# Choosing the doping of a non-uniform Schottky contact

A Schottky contact on n-type material is to have the highest donor density $N_d$, for low series resistance, while its low-barrier regions still present at least 1.08 eV to electrons. The model contact has a mean barrier of 1.20 eV, modulated sinusoidally along the interface with wavelength $\lambda$. At its minima the barrier at the metal is only 1.01 eV. Whether electrons meet that low value depends on the doping.

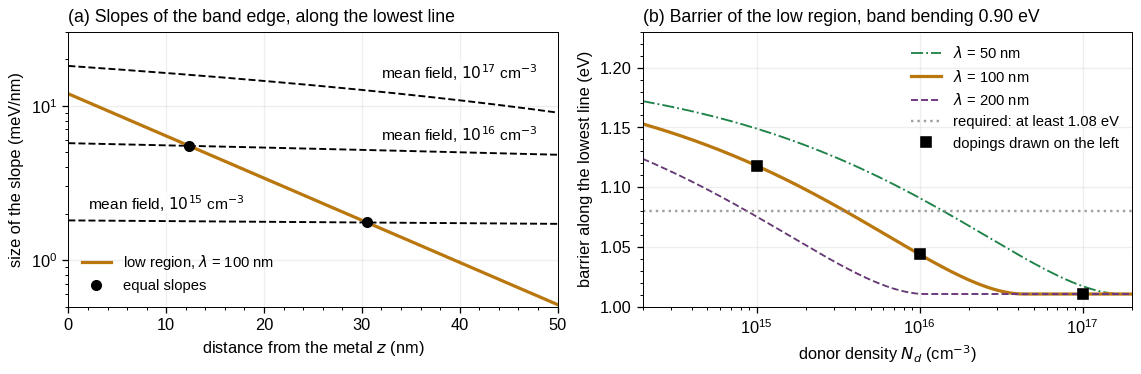

## Two slopes in competition

Follow the conduction-band edge from the metal into the semiconductor, directly beneath a minimum. The influence of the low region fades with depth, which makes the edge rise. The mean depletion field makes it fall. Panel (a) compares the sizes of these two slopes.

To the left of a black dot the rising slope wins, so the edge climbs. At the dot it peaks, and that peak is the barrier. Lighter doping moves the dot deeper and leaves more room to climb. The uppermost dashed line has no dot: the edge falls from the metal onwards, and the low region keeps its full depth. The three squares in panel (b) show the resulting barriers.

## From one curve to a design rule

The curves in panel (b) are one curve, shifted sideways. At fixed band bending the depletion width varies as $N_d^{-1/2}$. If $\lambda$ is scaled by the same factor as this width, the whole potential landscape is stretched without any change in its energies. The barrier therefore depends only on the product $\lambda^2 N_d$.

Read the doping at which the orange curve meets the dotted line, and call it $N_{100}$. For the same modulation depth, the highest permitted doping at any other wavelength is

$$N_{\max}(\lambda)=N_{100}\left(\frac{100\ \text{nm}}{\lambda}\right)^2 .$$

The green and purple crossings confirm the factors of 4 and 1/4. For $\lambda = 70$ nm, which is not drawn, the limit is $2.0\,N_{100}$. An interface process that halves the lateral scale of the modulation thus buys a fourfold increase in doping.

Two corrections belong in the final choice:

- **Margin.** The model smooths out the individual donors and omits image-force lowering, each of which can shift the peak by several meV. For $\lambda = 100$ nm, choosing $2.5\times10^{15}\ \text{cm}^{-3}$ leaves about 10 meV in hand.
- **Bias.** The curves hold for a band bending $U = 0.90$ eV. The interface field varies as $\sqrt{N_d U}$, so reverse bias strengthens it and lowers the peak. When $\lambda$ is much smaller than the depletion width, multiply the permitted doping by about $0.90\ \text{eV}/U$. A contact that must meet the requirement at $U = 1.80$ eV can carry only half the doping read from the figure.